# Net moment of a ferrimagnet from a sublattice drawing

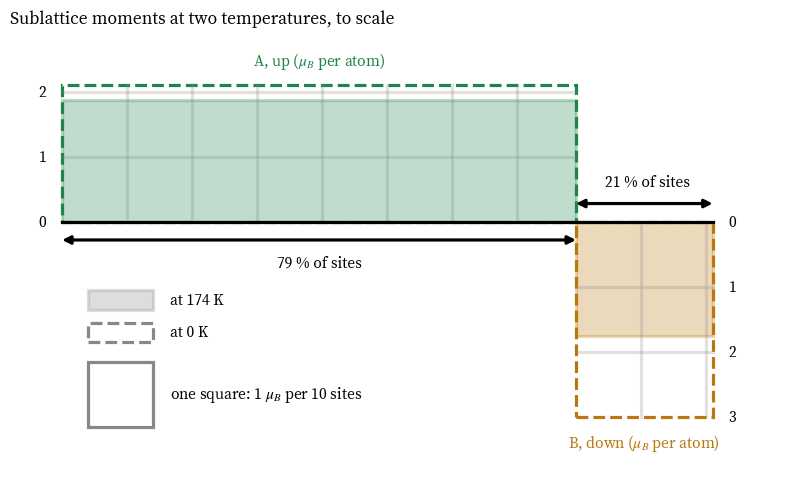

**Question:** I have this drawing for a model ferrimagnet, with its two sublattices at 0 K and 174 K. How do I get the change in net magnetisation out of it? I need to know whether the sample gains or loses moment between those two temperatures, and roughly how much.

**Reply:**

Count areas. Height is moment per atom and width is the share of sites, so each area is a sublattice's contribution to the total. One full square is 1 $\mu_B$ per 10 sites, or 0.1 $\mu_B$ per site.

Start with the dashed outlines, which give the net moment at 0 K:

$$7.9\times2.1-2.1\times3.0\approx10.3\ \text{squares}$$

That is 1.03 $\mu_B$ per site, pointing up.

For the change, you only need the unshaded strips between the shading and the dashed outlines. They show what each sublattice has lost by 174 K. The B strip runs from about 1.75 to 3.0, so its area is

$$2.1\times1.25\approx2.6\ \text{squares}$$

B points down, so losing this part *raises* the net moment. The A strip works the other way. It is much wider, so even a thin one counts: it would cancel B's contribution if its height were $2.6/7.9\approx0.33\ \mu_B$. That would put the top of the green shading at about 1.77.

Now look at where the green shading actually ends. If it is above 1.77, the sample gains moment; if below, it loses moment. That settles the sign.

For the size, call the height of the A strip $d$, in $\mu_B$, and read it off the left-hand scale. Then

$$\Delta m\approx\frac{2.6-7.9\,d}{10}\ \mu_B\ \text{per site}$$

A careful reading should give you something between 0.06 and 0.10. An error of 0.05 in $d$ shifts the answer by about 0.04, so zoom in on that edge before worrying about the B side.

So this magnet has a larger net moment at 174 K than at 0 K, although *both* sublattices have become less ordered. Heat has removed more from the side that was subtracting.

Why does B give way so much sooner? The drawing comes from a mean-field calculation, in which each spin sits in the average exchange field of the others. With both sublattices fully aligned, that field separates neighbouring spin levels by about 40 meV on A but only 14 meV on B. At 174 K, $k_BT$ is about 15 meV: enough to populate B's higher levels substantially, while A stays mostly in its lowest one.

Don't read the gain as a steady rise, though: two temperatures give you only the difference between them. In the same calculation the net moment is larger still at 130 K, so by 174 K it is already past its peak and falling, on its way to zero at about 289 K.

Timing: the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
